Appendix: Ramsey fringes of one driven spin, compared with a single Rabi pulse

1. Model and conventions

The smallest model is one two-level system, described by 2×2 matrices. It represents two spin levels |g⟩ and |e⟩ of an NV-type centre, driven by a microwave field. The numerical parameters are those of a model spin.

The transition has angular frequency ω₀ and the field has angular frequency ω. The detuning is Δ = ω − ω₀, and Ω > 0 is the resonant Rabi angular frequency. With σz = |e⟩⟨e| − |g⟩⟨g| and σx = |e⟩⟨g| + |g⟩⟨e|, the Hamiltonian in the frame rotating at ω, in the rotating-wave approximation, is

H = (ħ/2)(Ωσx − Δσz) during a pulse,
H = −(ħ/2)Δσz between pulses.

The spin starts in |g⟩. Two rectangular pulses of length τ, with Ωτ = π/2 and equal phase in this frame, enclose free precession of duration T. Relaxation is left out, and Δ is constant within a run. Widths are full widths at half maximum (FWHM) on the frequency axis Δ/2π.

2. Closed solution

Let W = √(Ω² + Δ²). Since (Ωσx − Δσz)² = W² times the unit matrix, the pulse propagator is

U = cos(Wτ/2) − i[(Ωσx − Δσz)/W] sin(Wτ/2).

Its elements are

U_ee = C + i(Δ/W)S, U_gg = C − i(Δ/W)S, U_eg = −i(Ω/W)S,

with C = cos(Wτ/2) and S = sin(Wτ/2). Free precession multiplies the amplitude of |e⟩ by exp(iΔT/2) and that of |g⟩ by exp(−iΔT/2). Two paths lead from |g⟩ to |e⟩: the spin flips in the first pulse or in the second. Their sum is

A = U_eg [U_ee exp(iΔT/2) + U_gg exp(−iΔT/2)]
  = −2i(Ω/W)S [C cos(ΔT/2) − (Δ/W)S sin(ΔT/2)].

Let p = (Ω²/W²)S² be the excitation probability after one of the two pulses. Then |U_ee|² = 1 − p. Writing U_ee = √(1 − p) exp(iφ), with φ = 0 at Δ = 0, gives

P_e = |A|² = 4p(1 − p) cos²(ΔT/2 + φ), tan φ = (Δ/W) tan(Wτ/2).

The cosine carries the fringes, and 4p(1 − p) is their envelope.

3. The general statement as a limit

With x = Δ/Ω and Ωτ = π/2, expansion about resonance gives

φ = x + (π/4 − 5/6)x³ + O(x⁵),
4p(1 − p) = 1 − (1 − π/4)²x⁴ + O(x⁶).

The linear term is φ = Δ/Ω = 2Δτ/π. For |Δ| ≪ Ω this leaves

P_e ≈ cos²(ΔT_eff/2), T_eff = T + 4τ/π.

The two pulses together therefore count as a precession time 4τ/π, which is shorter than their combined length 2τ. Half height lies at ΔT_eff = ±π/2, so that

FWHM(Ramsey) ≈ 1/(2T_eff).

The half-height condition 4p(1 − p) = 1/2 gives the envelope a full width of 1.12/τ.

4. One Rabi pulse

A single π pulse of length τ_π has Rabi frequency Ω_π = π/τ_π. With y = Δ/Ω_π, the element U_eg gives

P_e = sin²[(π/2)√(1 + y²)]/(1 + y²).

Let κ be the positive y at which the central peak falls to 1/2. The root is κ = 0.7987, and

FWHM(Rabi) = 2κΩ_π/(2π) = κ/τ_π.

At T = 0 the two Ramsey pulses join into one π pulse of length 2τ. The closed solution then reduces to this Rabi line, so one formula contains both methods.

5. Numbers

The table lists widths multiplied by τ. The second column solves P_e = 1/2 with the closed solution, and the third is τ/(2T_eff). The last is a single π pulse of the same total length, τ_π = T + 2τ, whose Rabi frequency is lowered to π/(T + 2τ).

T/τ | closed solution | short formula | π pulse, equal total length
0 | 0.3993 | 0.3927 | 0.3993
2 | 0.1530 | 0.1528 | 0.1997
10 | 0.04435 | 0.04435 | 0.06656
40 | 0.01211 | 0.01211 | 0.01902

At T = 0 the short formula lies 1.7 % below the closed solution. As T/τ grows, the half-height points move towards resonance, where the expansion of section 3 applies.

At equal total length the ratio of the Rabi width to the Ramsey width is, by the short formula, 2κT_eff/(T + 2τ). For T ≫ τ it tends to 2κ = 1.60.

For a model spin with an assumed Rabi frequency Ω/2π = 10 MHz, the π/2 pulse lasts τ = 25 ns. A chosen precession time T = 1000 ns gives T_eff = 1031.8 ns. The results are:

Central Ramsey fringe: 0.485 MHz
π pulse of equal total length: 0.761 MHz
π pulse at the same Ω, length 2τ: 16.0 MHz
Ramsey envelope: 44.8 MHz

Detuning Δ/2π increases from resonance in the plot of P_e, which compares the Ramsey sequence at fixed Ω/2π = 10 MHz and T = 1000 ns with a single π pulse of the same total length T + 2τ. Both lines are symmetric about Δ = 0, so only one side is drawn. The Ramsey fringe falls to half height at 0.242 MHz, the π-pulse line only at 0.380 MHz; beyond its first minimum the Ramsey signal rises again towards the next fringe.

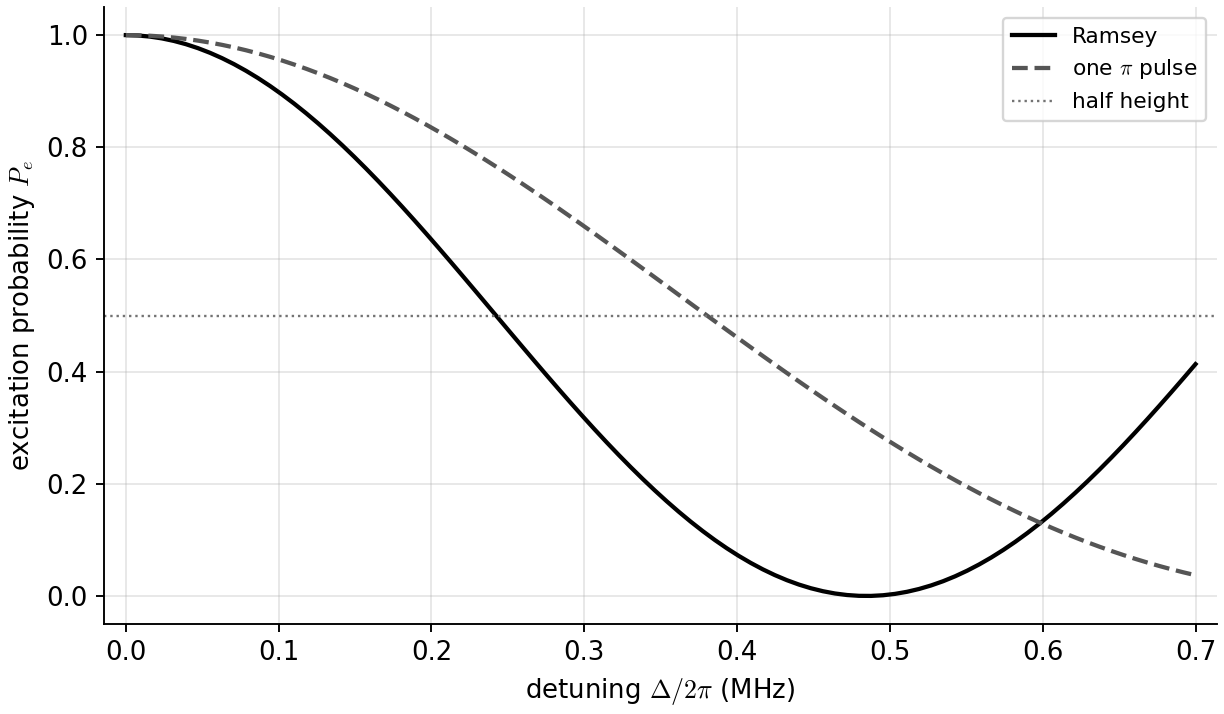

6. Precession limited by T₂*

Let the detuning vary from run to run as Δ + δ, where δ is Gaussian with mean zero and standard deviation σ. The free-precession coherence then averages to

⟨exp(iδt)⟩ = exp(−σ²t²/2) = exp[−(t/T₂*)²], T₂* = √2/σ.

This fixes the convention for T₂*. For |Δ| ≪ Ω and σ ≪ Ω, averaging the short formula gives

⟨P_e⟩ = ½[1 + V cos(ΔT_eff)], V = exp[−(T_eff/T₂*)²].

V is the fringe contrast (P_max − P_min)/(P_max + P_min). The level midway between maximum and minimum remains at ΔT_eff = ±π/2. Measured between these points, the fringe width is still 1/(2T_eff); dephasing lowers the contrast.

The slope at the midway points has magnitude

|∂⟨P_e⟩/∂Δ| = ½T_eff exp[−(T_eff/T₂*)²].

Setting its derivative with respect to T_eff to zero gives 1 − 2(T_eff/T₂*)² = 0, hence

T_eff = T₂*/√2, V = exp(−1/2), fringe width = 1/(√2 T₂*).

Beyond this time the fringe still narrows, but its slope falls.

With an assumed T₂* of 2000 ns, the contrast at the chosen T is 0.766. The steepest slope needs T = T₂*/√2 − 4τ/π = 1382 ns, where the contrast is 0.607 and the fringe width is 0.354 MHz. The Rabi widths in section 5 refer to σ = 0.